Appendix. Substrate gap and leakage damping of flexural modes

1. Statement, model and conventions

A graphene sheet lies on hexagonal BN and is held there by springs normal to the interface. The result has two parts. The springs lift the flexural branch to

ω_q² = K/M + A²q⁴,   (1)

and the motion of the substrate drains the energy of a flexural mode at the rate

1/τ = πK² D(ω_q) / (2 M Ms ω_q²).   (2)

Here M is the mass of a carbon atom, K the spring constant of one contact, Ms the mass of a substrate atom, and q the wavevector in the plane. The constant A belongs to the free, tension-free sheet, whose long-wave flexural branch is ω = Aq².

The conventions are as follows. All frequencies are angular. The time τ refers to energy: the energy falls as exp(−t/τ), and the amplitude as exp(−t/2τ). Time factors are written exp(−iωt). The sheet has N atoms and periodic boundaries. Its atoms sit at in-plane positions R_i and have normal displacements u_i. In the long-wave flexural modes all atoms move with equal amplitude, apart from the phase exp(iq·R_i).

Each sheet atom i is tied to one surface atom of the substrate, with normal displacement v_i, and different sheet atoms are tied to different surface atoms. The contact energy is

½K Σ_i (u_i − v_i)² = ½K Σ_i u_i² + ½K Σ_i v_i² − K Σ_i u_i v_i.   (3)

The first term on the right is counted with the sheet and the second with the substrate. The third is the coupling. The substrate modes are therefore those found with the contact springs attached and the sheet held fixed.

Let these modes have frequencies ω_λ, normal coordinates Q_λ and real orthonormal vectors. With e_λ(i) the component of mode λ along the normal at contact i,

v_i = Ms^(−1/2) Σ_λ e_λ(i) Q_λ.   (4)

The density of states in (2) is the one projected on the normal motion of a contacted surface atom,

D(ω) = Σ_λ e_λ(i)² δ(ω − ω_λ),   ∫₀^∞ D(ω) dω = 1.   (5)

The normalisation follows from the completeness of the mode vectors. D has the dimension of time and is taken to be the same at every contact. For a large substrate it is a continuous function.

Contact is called incoherent when the contributions of pairs of different contacts average to zero. Each derivation below marks the step at which this premise enters.

2. First derivation: exchange of vibrational quanta

The gap

Write u_i = N^(−1/2) Σ_q u_q exp(iq·R_i), with u_(−q) = u_q* because u_i is real. Then Σ_i u_i² = Σ_q |u_q|². The elastic energy of the free sheet is ½M Σ_q A²q⁴ |u_q|², since this form gives the free frequency Aq². Adding the first term of (3) yields the potential energy

½ Σ_q (M A²q⁴ + K) |u_q|².

Each coordinate u_q has mass M. Its frequency squared is the bracket divided by M, which is (1). At q = 0 the frequency is ω₀ = √(K/M), the gap.

The coupling in terms of quanta

With a_q and b_λ the lowering operators of sheet and substrate modes,

u_i = Σ_q √(ħ/(2NMω_q)) (a_q + a†_(−q)) exp(iq·R_i),

v_i = Σ_λ √(ħ/(2Msω_λ)) e_λ(i) (b_λ + b†_λ).

Insert both into −K Σ_i u_i v_i. The term that removes a quantum from sheet mode q and creates one in substrate mode λ is g_λ a_q b†_λ, with

g_λ = −(Kħ/2) S_λ / √(N M Ms ω_q ω_λ),   S_λ = Σ_i e_λ(i) exp(iq·R_i).

The rate equation

Let n be the number of quanta in the sheet mode and m_λ the number in substrate mode λ. By the golden rule, the transfer from sheet to substrate proceeds at

(2π/ħ) |g_λ|² n(m_λ + 1) δ(ħω_q − ħω_λ).

The reverse transfer has the same prefactor with n(m_λ + 1) replaced by (n + 1)m_λ. The difference of the two factors is n − m_λ, because the products nm_λ cancel. Let the substrate stay in equilibrium at temperature T, so that the mean of m_λ at the frequency ω_q is the Bose-Einstein number n_B(ω_q). For the mean occupation this gives

dn/dt = −(n − n_B)/τ,

1/τ = (2π/ħ²) Σ_λ |g_λ|² δ(ω_q − ω_λ).

One factor 1/ħ came from δ(ħx) = δ(x)/ħ. With the expression for g_λ, and ω_λ = ω_q enforced by the delta function,

1/τ = [πK²/(2 N M Ms ω_q²)] Σ_λ |S_λ|² δ(ω_q − ω_λ).   (6)

Planck's constant has cancelled. The excess energy ħω_q(n − n_B) decays at the same rate as the excess occupation.

Incoherent contact

The square of the contact sum is

|S_λ|² = Σ_i e_λ(i)² + Σ_(i≠j) e_λ(i) e_λ(j) exp[iq·(R_i − R_j)].

For incoherent contact the second sum contributes nothing to (6) on average. The first sum contributes D(ω_q) for each of the N contacts, by (5). Hence Σ_λ |S_λ|² δ(ω_q − ω_λ) = N D(ω_q), the factor N cancels, and (6) becomes (2).

The cancellation fixes the meaning of the rate. One contact drains the extended mode at 1/N of the value (2), because the mode has 1/N of its energy on each atom. The N contacts together give (2), which is the damping rate of the whole mode.

3. Second derivation: classical response and a complex frequency

Equations of motion

This route uses Newton's equations and neither quanta nor transition rates. For a wave u_i = U exp(iq·R_i − iωt) the internal forces of the free sheet are −M A²q⁴ u_i. With the contact forces,

−Mω² u_i = −M A²q⁴ u_i − K u_i + K v_i.   (7)

The sheet acts on the substrate through the coupling term of (3), which is a force K u_j at each contact j. By (4), the normal coordinates obey

d²Q_λ/dt² + ω_λ² Q_λ = K Ms^(−1/2) Σ_j e_λ(j) u_j.

The substrate responds after the force and not before it. This causal solution is selected by ω → ω + i0:

v_i = K Σ_j χ_ij(ω) u_j,

χ_ij(ω) = (1/Ms) Σ_λ e_λ(i) e_λ(j) / [ω_λ² − (ω + i0)²].

Elimination of the substrate

For incoherent contact the responses χ_ij with i ≠ j average to zero. A force at one contact then moves, on average, the surface atom at that contact and no other contacted atom. The remaining local response is the same at all contacts. By (5),

χ(ω) = (1/Ms) ∫₀^∞ D(w) dw / [w² − (ω + i0)²].   (8)

Insert v_i = Kχ(ω)u_i into (7) and divide by −M u_i:

ω² = K/M + A²q⁴ − (K²/M) χ(ω).   (9)

If the substrate atoms are held fixed, the χ term is absent and (9) reduces to (1). The gap is thus the restoring force of the springs, while the χ term is the reaction of a substrate that yields.

The imaginary part

For ω > 0 the denominator in (8) is w² − ω² − i0. Since 1/(x − i0) has the imaginary part πδ(x), and δ(w² − ω²) = δ(w − ω)/(2ω) on the positive axis,

Im χ(ω) = πD(ω) / (2 Ms ω).   (10)

The sign is positive, so the substrate takes up energy from the driving force.

The decay rate

Treat the last term of (9) as a small correction and put ω = ω_q + Δ − i/(2τ). To first order,

2ω_q [Δ − i/(2τ)] = −(K²/M) [Re χ(ω_q) + i Im χ(ω_q)].

The real and imaginary parts give

Δ = −K² Re χ(ω_q) / (2Mω_q),

1/τ = K² Im χ(ω_q) / (Mω_q).   (11)

Substituting (10) into the second line of (11) gives (2). The amplitude varies as exp(−t/2τ), and the energy, being quadratic in the amplitude, as exp(−t/τ). The same calculation also supplies the frequency shift Δ.

4. A worked model

Take M = 12.011 amu for carbon. The substrate is represented by atoms of one mass, the mean of boron at 10.81 amu and nitrogen at 14.007 amu, so Ms = 12.409 amu. The other parameters are assumed: K = 1 N/m, A = 5 × 10⁻⁷ m²/s, and a Debye form of the projected density of states,

D(ω) = 3ω²/ω_D³ for ω < ω_D, and zero above,

with an assumed cutoff ω_D = 4 × 10¹³ s⁻¹. The results below belong to this model.

The factor ω² in D cancels the one in the denominator of (2), so that every mode with ω_q < ω_D has the same leakage rate

1/τ = 3πK² / (2 M Ms ω_D³).   (12)

Modes above ω_D have no leakage at this order, because D vanishes there.

The gap is ω₀ = 7.08 × 10¹² s⁻¹, and (12) gives 1/τ = 1.79 × 10¹¹ s⁻¹, or τ = 5.58 ps. The product ω₀τ is 39.5.

For travelling modes, differentiation of (1) gives the group velocity 2A²q³/ω_q. At the wavevector where Aq² = ω₀, which is q = 3.76 nm⁻¹, the frequency is √2 ω₀ and the group velocity is 2660 m/s. If leakage is the sole loss, the energy of a wave packet falls by a factor e over the distance 14.9 nm.

The integral (8) can be done in closed form for this density of states:

χ(ω) = [3/(Ms ω_D³)] { ω_D + (ω/2) ln[(ω_D − ω)/(ω_D + ω)] + iπω/2 }.   (13)

Continued to complex ω below the real axis, (13) turns (9) into an equation for the complex frequency without the first-order expansion that leads to (11). At q = 0 its solution has a real part of 0.955 ω₀ and an energy decay rate of 1.80 × 10¹¹ s⁻¹. This rate agrees with (12) to within 1 percent. The first-order formula for Δ puts the real part at 0.956 ω₀.

A second check follows the motion in time at q = 0, from a displaced sheet at rest and a substrate at rest. By (9), the sheet responds to a force with the factor

G(ω) = 1/[ω₀² − ω² − (K²/M) χ(ω)].

A joint normal mode of sheet and substrate with frequency Ω, in which the sheet has the weight p, contributes p/[Ω² − (ω + i0)²] to G. As in (10), the weight per unit frequency is therefore p(ω) = (2ω/π) Im G(ω). With (13), the weights between 0 and ω_D add up to 1.00000. Each mode oscillates from rest as a cosine, so that

u(t) = u(0) ∫ p(ω) cos(ωt) dω,   (14)

with the integral taken from 0 to ω_D. The sheet energy is measured as ½M[(du/dt)² + (ω₀ + Δ)²u²]. At ω₀t = 30 the remaining fraction is 0.474, while exp(−t/τ) gives 0.468. The two agree to within 3 percent.

Does the sheet energy follow the exponential law throughout the decay, and not only at this one instant? The remaining fraction obtained from (14) is plotted against ω₀t together with exp(−t/τ), for q = 0, K = 1 N/m and ω_D = 4 × 10¹³ s⁻¹. The two curves stay close together over the whole range shown, which extends well beyond t = τ at ω₀t = 39.5.

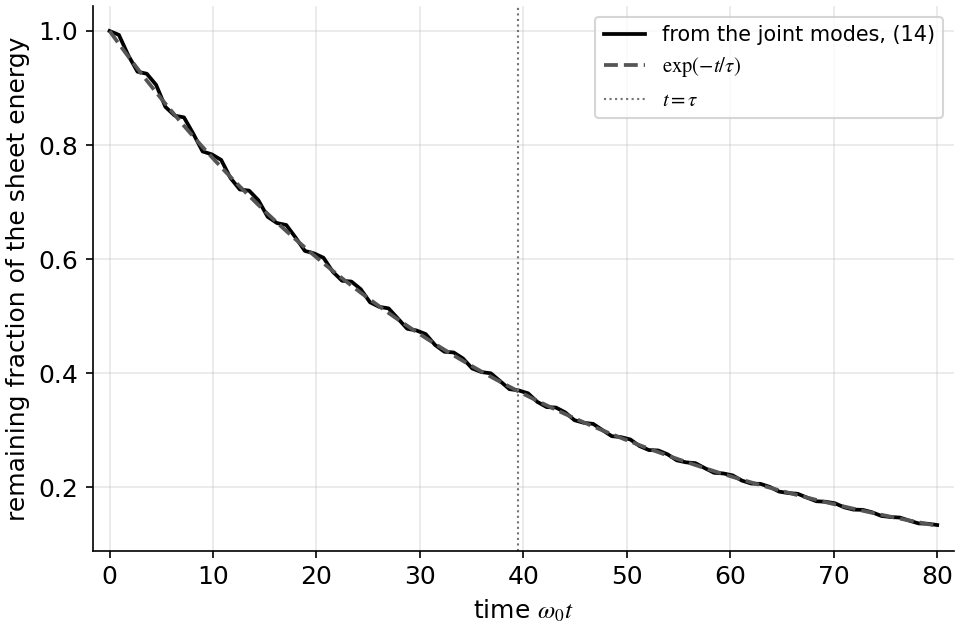

5. What each route assumes

Premises common to both

The sheet, the substrate and the contacts are harmonic. All contacts have the same K, all substrate atoms the same Ms, and all contacted surface atoms the same D. The free branch is Aq² at the wavevectors considered. The spectrum of the substrate is continuous, so that energy passed to it does not return during the decay. Contact is incoherent. Without this last premise, (6) still holds in second order, but its double sum retains the phases between contacts, and the leakage then depends on q as well as on ω_q.

Both routes also use the substrate modes with the springs attached. Let χ_f be the local response of the free surface. Under incoherent contact the term ½Kv_i² adds a force −Kv_i, so that χ = χ_f/(1 + Kχ_f), or equivalently 1 + Kχ_f = 1/(1 − Kχ). The imaginary parts are related by Im χ = Im χ_f / |1 + Kχ_f|². To leading order in K the density of states of the free surface may therefore replace D in (2). In the worked model, this replacement at ω₀ multiplies the rate by 1.20.

The quantum route

The golden rule requires a weak coupling: the mode must lose little energy during the time in which the energy-conserving delta function becomes established. Equivalently, D must vary little over a frequency interval 1/τ around ω_q. The route further assumes that the substrate remains in thermal equilibrium while it receives the energy. In return it describes relaxation towards n_B(ω_q) at any temperature, and it shows that the rate itself does not depend on temperature under these premises.

The classical route

The elimination of the substrate up to (9) requires linearity, causality and incoherent contact, but no weak coupling. Weak coupling enters in (11), where the χ term must be small compared with ω_q² and χ must vary little between ω_q and the complex frequency. No occupation numbers and no temperature are needed. The equations as written describe a substrate without motion of its own before the sheet drives it. Thermal motion of the substrate would add an independent force to the right-hand side of (7), and because the equations are linear, it would leave the complex frequency unchanged.

The first route thus obtains (2) from a balance of emitted and absorbed quanta, and the second from the delayed reaction of the substrate to a force. They meet in the same spectral function, through 2 Ms ω Im χ(ω) = πD(ω).